Dear colleague,

The phase shift of a partial wave can be written as an integral over a single positive amplitude, and the same integral gives the quantum defects below an ionization threshold. I derive this representation, Milne's phase-amplitude form, obtain the WKB approximation from it, and use it to carry the $s$-wave quantum defect of a model sodium atom into the continuum.

## Premises

I take one nonrelativistic particle of mass $m$ and energy $E$ in a real, local, central potential $V(r)$, without spin-dependent forces. Put $k^2=\frac{2}{\hbar^2}mE$ and $U=\frac{2}{\hbar^2}mV$. The function $u$, which is $r$ times the radial wave function of angular momentum $l$, obeys

$$u''+Qu=0,\qquad Q=k^2-U(r)-\frac{l(l+1)}{r^2},\tag{1}$$

where primes denote derivatives with respect to $r$. I make three assumptions about $U$.

1. It is continuous for $r>0$.
2. The product $rU$ has a convergent power series about $r=0$. By Frobenius's theorem there is then a regular solution, proportional to $r^{l+1}$ as $r\to0$, and each solution independent of it behaves as a nonzero constant times $r^{-l}$. The physical solution is the regular one.
3. At large $r$ it has the form $U=2\eta k/r+U_s$, with $|U_s|$ integrable out to infinity. The product $\eta k$ is independent of energy. A short-range potential has $\eta=0$, and an attractive Coulomb tail has $\eta<0$.

For $k>0$, the third assumption allows me to use the theorem on asymptotic integration with an integrable perturbation. It gives two solutions that approach $\sin\theta$ and $\cos\theta$, with derivatives that approach $k\cos\theta$ and $-k\sin\theta$, where

$$\theta=kr-\eta\ln 2kr-\frac{l\pi}{2}+\sigma_l,\qquad \sigma_l=\arg\Gamma(l+1+i\eta).\tag{2}$$

I take $\sigma_l$ continuous in $\eta$ and zero at $\eta=0$. With this choice the regular solution of the pure Coulomb problem is asymptotically proportional to $\sin\theta$. The phase shift $\delta_l$ is defined by the asymptotic form $u\propto\sin(\theta+\delta_l)$. It is thus measured from the Coulomb wave, or from the free wave when $\eta=0$, and this definition fixes it modulo $\pi$.

## The amplitude equation

Let $F$ and $G$ be two independent real solutions of (1). Their Wronskian is constant, because $(GF'-G'F)'=GF''-G''F=0$, and I scale them so that

$$GF'-G'F=1.\tag{3}$$

They cannot vanish at the same point, since the Wronskian would vanish there. I can therefore introduce polar coordinates with a continuous angle $\chi$:

$$G+iF=we^{i\chi},\qquad w=\sqrt{F^2+G^2}>0.$$

Inserting $F=w\sin\chi$ and $G=w\cos\chi$ in (3) gives $w^2\chi'=1$. Inserting $we^{i\chi}$ in (1) and dividing by $e^{i\chi}$ gives

$$\left(w''-w\chi'^2+Qw\right)+i\left(2w'\chi'+w\chi''\right)=0.$$

The imaginary part equals $(w^2\chi')'/w$ and already vanishes. The real part, with $\chi'=1/w^2$, is Milne's equation:

$$w''+Qw=\frac{1}{w^3}.\tag{4}$$

The steps can be reversed. If $w$ is a positive solution of (4) and $\chi$ is an antiderivative of $1/w^2$, both brackets vanish, so $w\sin\chi$ and $w\cos\chi$ solve (1) and satisfy (3). Each positive solution of (4) therefore comes from such a pair. No step used the sign of $Q$, so you may apply (4) at turning points, in classically forbidden regions and at negative energy.

## The phase starts at the origin

Being independent, $F$ and $G$ cannot both be regular. By the second assumption, $w$ then behaves as a positive constant times $r^{-l}$ near the origin. Hence $1/w^2$ behaves as $r^{2l}$ and is integrable there. I may choose the antiderivative that vanishes at $r=0$ and write

$$u=w\sin\phi,\qquad \phi(r)=\int_0^r\frac{dr'}{w^2(r')}.\tag{5}$$

Near the origin $\phi\propto r^{2l+1}$, so $u\propto r^{-l}r^{2l+1}=r^{l+1}$. Thus (5) is the regular solution, whichever positive solution of (4) is used.

Because $w$ has no zeros and $\phi$ increases, the $N$th zero of $u$ beyond the origin lies where $\phi=N\pi$. The phase counts the nodes.

## The condition at infinity and the phase shift

For $k>0$, choose the pair that approaches $F=k^{-1/2}\sin\theta$ and $G=k^{-1/2}\cos\theta$. Evaluating the Wronskian at infinity shows that it satisfies (3), and its amplitude obeys

$$w\to k^{-1/2}\qquad(r\to\infty).$$

This condition selects a unique solution of (4). Any other pair with unit Wronskian follows from this one by a linear transformation of determinant one. Its squared amplitude is therefore $\tilde w^2=AF^2+2BFG+CG^2$, with $A$ and $C$ positive and $AC-B^2=1$. At large $r$,

$$k\tilde w^2=\frac{A+C}{2}+\frac{C-A}{2}\cos2\theta+B\sin2\theta+o(1).$$

A limit requires $A=C$ and $B=0$. The determinant then gives $A=C=1$, so $\tilde w=w$.

For the chosen pair, $G+iF$ approaches $k^{-1/2}e^{i\theta}$, so $\chi-\theta$ tends to a constant. The angles $\phi$ and $\chi$ have the same derivative and differ by a constant. Hence $\phi-\theta$ has a limit, and (5) approaches $k^{-1/2}\sin[\theta+\lim(\phi-\theta)]$. Comparison with the definition of the phase shift gives

$$\delta_l=\lim_{r\to\infty}\left[\int_0^r\frac{dr'}{w^2}-kr+\eta\ln2kr+\frac{l\pi}{2}-\sigma_l\right].\tag{6}$$

For a short-range potential this reduces to

$$\delta_l=\lim_{r\to\infty}\left[\int_0^r\frac{dr'}{w^2}-kr+\frac{l\pi}{2}\right].\tag{7}$$

These limits are definite real numbers, and I adopt them to fix the multiple of $\pi$. For $U=0$ the regular solution is a Riccati–Bessel function, whose $N$th zero approaches $kr=(N+l/2)\pi$ for large $N$. Since $\phi=N\pi$ there, (7) gives zero. For the free $p$ wave you can check this by substitution: $w^2=[1+(kr)^{-2}]/k$ and $\phi=kr-\arctan kr$, and the term $l\pi/2$ cancels the limit of the arctangent.

For a pure Coulomb potential, (6) is a multiple of $\pi$ by the definition of $\theta$. It is continuous in $\eta$ and vanishes at $\eta=0$, so it is zero as well.

## Iteration and the WKB approximation

Dividing (4) by $w$ gives $w^{-4}=Q+w''/w$. Consider a closed interval on which $Q$ is positive and smooth, and let $Q$ be a fixed function of $r/L$, so that each derivative brings a factor $1/L$. For an amplitude that varies on the same length $L$, the term $w''/w$ is of order $L^{-2}$. Dropping it at first and then restoring it defines the iteration

$$w_0=Q^{-1/4},\qquad w_{j+1}=\left(Q+\frac{w_j''}{w_j}\right)^{-1/4}.\tag{8}$$

At a given step the bracket is positive for sufficiently large $L$. The first step changes the amplitude by a term of order $L^{-2}$. Each further step passes the preceding change through two more derivatives, so $w_{j+1}-w_j$ is of order $L^{-2j-2}$. I use (8) as an asymptotic expansion in $1/L$ and assume no convergence.

The starting amplitude has $1/w_0^2=\sqrt Q$ and gives the WKB wave,

$$u\approx Q^{-1/4}\sin\left(\int_{r_1}^r\sqrt Q\,dr'+\phi_1\right),$$

where $\phi_1$ is the phase accumulated up to a point $r_1$ of the interval. For the next step, define

$$\gamma=\frac{w_0''}{Qw_0}=Q^{-3/4}\left(Q^{-1/4}\right)''=\frac{5Q'^2}{16Q^3}-\frac{Q''}{4Q^2}.$$

Then $w_1=Q^{-1/4}(1+\gamma)^{-1/4}$. Expanding $1/w_1^2=\sqrt Q\,(1+\gamma)^{1/2}$ to first order in $\gamma$ gives

$$\phi'=\sqrt Q+\frac12\,Q^{-1/4}\left(Q^{-1/4}\right)''+O(L^{-4}).\tag{9}$$

The second derivative of $Q^{-1/4}$ thus sets the first correction to both amplitude and phase, and the expansion parameter is $\gamma$.

## A core of finite radius

Suppose now that $U$ equals its Coulomb tail for $r\ge a$. Let $w_c$ and $\phi_c$ be the amplitude and phase of the pure Coulomb problem at the same $k$ and $l$. Outside the core, $w$ and $w_c$ obey the same equation and the same condition at infinity, so they coincide by the uniqueness shown above. Subtract from (6) its pure Coulomb version, which is zero. The integrands cancel for $r\ge a$, leaving

$$\delta_l=\Delta,\qquad \Delta\equiv\int_0^a\left(\frac1{w^2}-\frac1{w_c^2}\right)dr=\phi(a)-\phi_c(a).\tag{10}$$

The regular solution outside the core is $u=w_c\sin(\phi_c+\Delta)$.

I define $\Delta$ at zero and negative energy in the same way. Choose a Coulomb pair with unit Wronskian and call its amplitude $w_c$. Continue the pair inward from $r=a$ in the full potential, and call the resulting amplitude $w$. The expression for $u$ outside the core then holds unchanged.

To evaluate the integrals, take the logarithmic derivative of (5), $u'/u=w'/w+\cot\phi/w^2$. At $r=a$ the amplitude and its slope equal those of $w_c$. If $u$ has $N$ zeros in $0<r<a$ and $u(a)\ne0$, then

$$\phi(a)=N\pi+\operatorname{arccot}\left[w_c^2\,\frac{u'}{u}-w_cw_c'\right]_{r=a},\tag{11}$$

with the inverse cotangent between $0$ and $\pi$. The same formula, with the regular Coulomb solution and its number of zeros, gives $\phi_c(a)$.

## Passing through threshold

I now take an $s$ electron outside a singly charged, infinitely heavy ion. Lengths are in Bohr radii and the energy $\varepsilon$ is in rydbergs, measured from threshold. Then $k^2=\varepsilon$, the tail is $U=-2/r$, and $\eta=-1/k$. Write $\varepsilon=-1/\nu^2$, with $\nu$ positive and not an integer below threshold, and $\nu=i/k$ above it.

In the variable $z=2r/\nu$, the Coulomb form of (1) is Whittaker's equation. Its regular solution $f$ and the solution $S=\Gamma(1-\nu)\,W_{\nu,1/2}(z)$ have the series

$$\begin{aligned}f&=re^{-r/\nu}\sum_{j=0}^\infty c_j=re^{-r/\nu}\,{}_1F_1(1-\nu;2;z),\qquad c_j=\frac{(1-\nu)_j\,z^j}{j!\,(j+1)!},\\ S&=e^{-r/\nu}\Big\{1-2r\sum_{j=0}^\infty c_j\big[\ln z+\psi(1-\nu+j)-\psi(j+1)-\psi(j+2)\big]\Big\}.\end{aligned}\tag{12}$$

Here $(x)_j=\Gamma(x+j)/\Gamma(x)$, $\psi$ is the digamma function, and the logarithm takes its principal value. As $r\to0$ we have $S\to1$, $f'\to1$ and $fS'\to0$, so $Sf'-S'f=1$. At large $r$ the Whittaker function behaves as $e^{-z/2}z^\nu$.

**Above threshold**, $z=-2ikr$ and $S$ is an outgoing wave, hence a constant multiple of $G+iF$ for the pair selected at infinity. Since $|z^\nu|^2=e^{\pi/k}$ and $|\Gamma(1-i/k)|^2=(\pi/k)/\sinh(\pi/k)$, the limit of $|S|^2$ is $(2\pi/k)/(1-e^{-2\pi/k})$. The condition $w_c^2\to1/k$ therefore gives

$$w_c^2=\frac{1-e^{-2\pi/k}}{2\pi}\,|S|^2.\tag{13}$$

**Below threshold**, $S$ is the decaying solution. I choose the pair

$$F=\sqrt{2\pi}\,f,\qquad G=\frac{S+2\pi f\cot\pi\nu}{\sqrt{2\pi}},\qquad w_c^2=F^2+G^2,\tag{14}$$

which satisfies (3) because $Sf'-S'f=1$. At the origin $F=0$ and $G>0$, so the polar angle of this pair is $\phi_c$. Solving (14) for $S$ gives

$$S=\sqrt{2\pi}\,(G-F\cot\pi\nu)=\sqrt{2\pi}\,w_c\,\frac{\sin(\pi\nu-\phi_c)}{\sin\pi\nu}.$$

A bound state occurs when $w_c\sin(\phi_c+\Delta)$ is proportional to $S$, that is, when $\Delta+\pi\nu=n\pi$ for an integer $n$. I label the levels by this integer. The condition is the Rydberg formula, with the quantum defect $\mu_n$ given by the integral in (10):

$$\varepsilon_n=-\frac1{(n-\mu_n)^2},\qquad \mu_n=\frac{\Delta(\varepsilon_n)}{\pi}.\tag{15}$$

**At threshold** the two amplitudes join. As $|\nu|\to\infty$ from either side, $c_j\to(-2r)^j/[j!\,(j+1)!]$. Below threshold, the reflection formula $\psi(1-\nu+j)=\psi(\nu-j)+\pi\cot\pi\nu$ shows that the cotangent cancels in $G$. It leaves the combination $\ln z+\psi(\nu-j)$, which tends to $\ln2r$. Above threshold, $\ln z+\psi(1-\nu+j)$ tends to $\ln2r-i\pi$.

The limits may be taken term by term, in the series and in their derivatives. The poles of $\psi(\nu-j)$ are cancelled by zeros of $c_j$, and at fixed $r$ the terms are bounded by $(2r)^j/j!$ times a polynomial in $j$, uniformly for $|\nu|\ge1$.

The limiting series are those of the Bessel functions $J_1$ and $Y_1$. From below, $F\to\sqrt{\pi r}\,J_1(\sqrt{8r})$ and $G\to-\sqrt{\pi r}\,Y_1(\sqrt{8r})$. From above, $S/\sqrt{2\pi}$ tends to $G+iF$ formed from these same functions. Both (13) and (14) therefore tend to

$$w_c^2=\pi r\left[J_1^2(\sqrt{8r})+Y_1^2(\sqrt{8r})\right].\tag{16}$$

The regular solutions inside the core depend continuously on $\varepsilon$, so $\phi(a)$ and $\phi_c(a)$ are continuous at threshold too. Equations (10) and (15) then give Seaton's relation,

$$\lim_{k\to0}\delta_0(k)=\pi\lim_{n\to\infty}\mu_n.\tag{17}$$

Your quantum defects and your phase shifts divided by $\pi$ are thus values of one continuous function, $\Delta(\varepsilon)/\pi$.

## Numerical illustration: a model sodium atom

I represent sodium by a point nucleus of charge number $Z$ = 11 and a rigid, thin spherical shell carrying the charge of 10 core electrons. The shell has an assumed radius of $a$ = 0.8 Bohr radii, and all the results below belong to this model. Gauss's law and continuity of the potential give

$$U=-\frac{2Z}{r}+\frac{2(Z-1)}{a}\quad(r<a),\qquad U=-\frac2r\quad(r\ge a).$$

This potential meets the three assumptions. Inside the shell, (1) is a Coulomb problem of charge $Z$ at a shifted energy. Rescaling $f$ gives its regular solution,

$$u\propto re^{-\kappa r}\,{}_1F_1\!\left(1-\frac Z\kappa;2;2\kappa r\right),\qquad \kappa^2=\frac{2(Z-1)}{a}-\varepsilon.$$

At the energies used below, $2<Z/\kappa<3$, so the confluent function has two positive zeros. It starts at one and is negative at $r=a$, so one zero lies inside the shell and $N=1$. The Coulomb function $f$ has no zero there, by Sturm comparison with the Bessel solution for $Q=(2+\varepsilon a)/r$ at the highest energy used.

I locate the levels by matching $u'/u$ to $S'/S$ at the shell. At each energy I then evaluate $\Delta$ from (10) and (11), taking $w_c$ from (14), (16) or (13). For the bound levels the result agrees with $n-\nu$, as (15) requires.

| State | $\varepsilon$ (Ry) | $E$ (eV) | $\Delta/\pi$ |
|---|---|---|---|
| $n=3$ | −0.393 | −5.35 | 1.4053 |
| $n=4$ | −0.147 | −2.01 | 1.3957 |
| $n=10$ | −0.0135 | −0.184 | 1.3904 |
| threshold | 0 | 0 | 1.3899 |
| continuum | 0.1 | 1.36 | 1.3860 |
| continuum | 0.25 | 3.40 | 1.3800 |
| continuum | 0.5 | 6.80 | 1.3701 |

The last column is $\mu_n$ in the first three rows and $\delta_0/\pi$ in the last three. It decreases from row to row, through the threshold value.

The iteration (8) approximates the outer amplitude from $Q=\varepsilon+2/r$ and its derivatives. At threshold its parameter is $\gamma=-3/(32r)$. The values just outside the shell follow, with amplitudes in units of the square root of the Bohr radius.

| $\varepsilon$ (Ry) | $\gamma$ | $w_0$ | $w_1$ | $w_c$ |
|---|---|---|---|---|
| 0 | −0.117 | 0.7953 | 0.8204 | 0.8160 |
| 0.25 | −0.112 | 0.7765 | 0.7998 | 0.7958 |
| 0.5 | −0.104 | 0.7598 | 0.7810 | 0.7772 |

In each row the WKB amplitude $w_0$ lies below $w_c$, and the second-derivative correction brings $w_1$ closer to it.

Finally, suppose you know the levels $n=3$ and $n=4$ of this model and draw a straight line in $\varepsilon$ through their quantum defects. Its slope is −0.0391 per rydberg, and it reaches 1.3899 at threshold, against 1.3899 from the phase integral. Continued to an electron energy of 3.40 eV, the line predicts a phase shift of 4.336 rad, and Milne's integral (10) gives $\delta_0$ = 4.335 rad.

The figure compares this straight line with the tabulated values of $\Delta/\pi$ from the phase integral, for $Z$ = 11 and $a$ = 0.8 Bohr radii. The quantum defects below threshold and the phase shifts $\delta_0/\pi$ above it, shown with their limit at $\varepsilon=0$, follow the same line closely. Even at $\varepsilon$ = 0.5 Ry the line, fixed by two bound levels alone, misses $\delta_0/\pi$ by only 3 × 10⁻⁴.

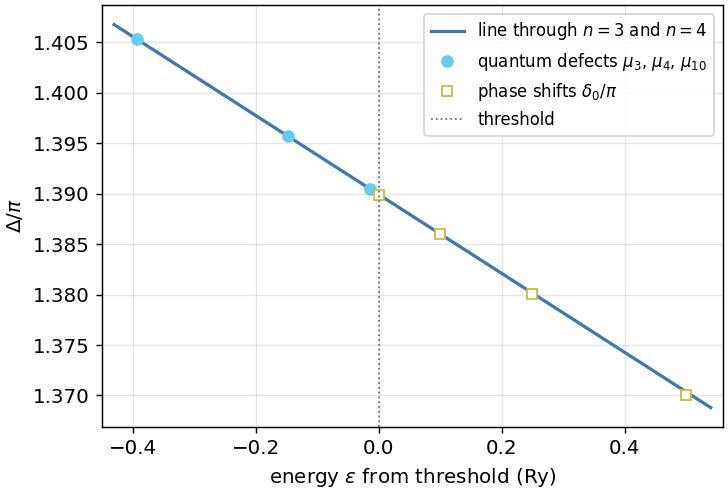

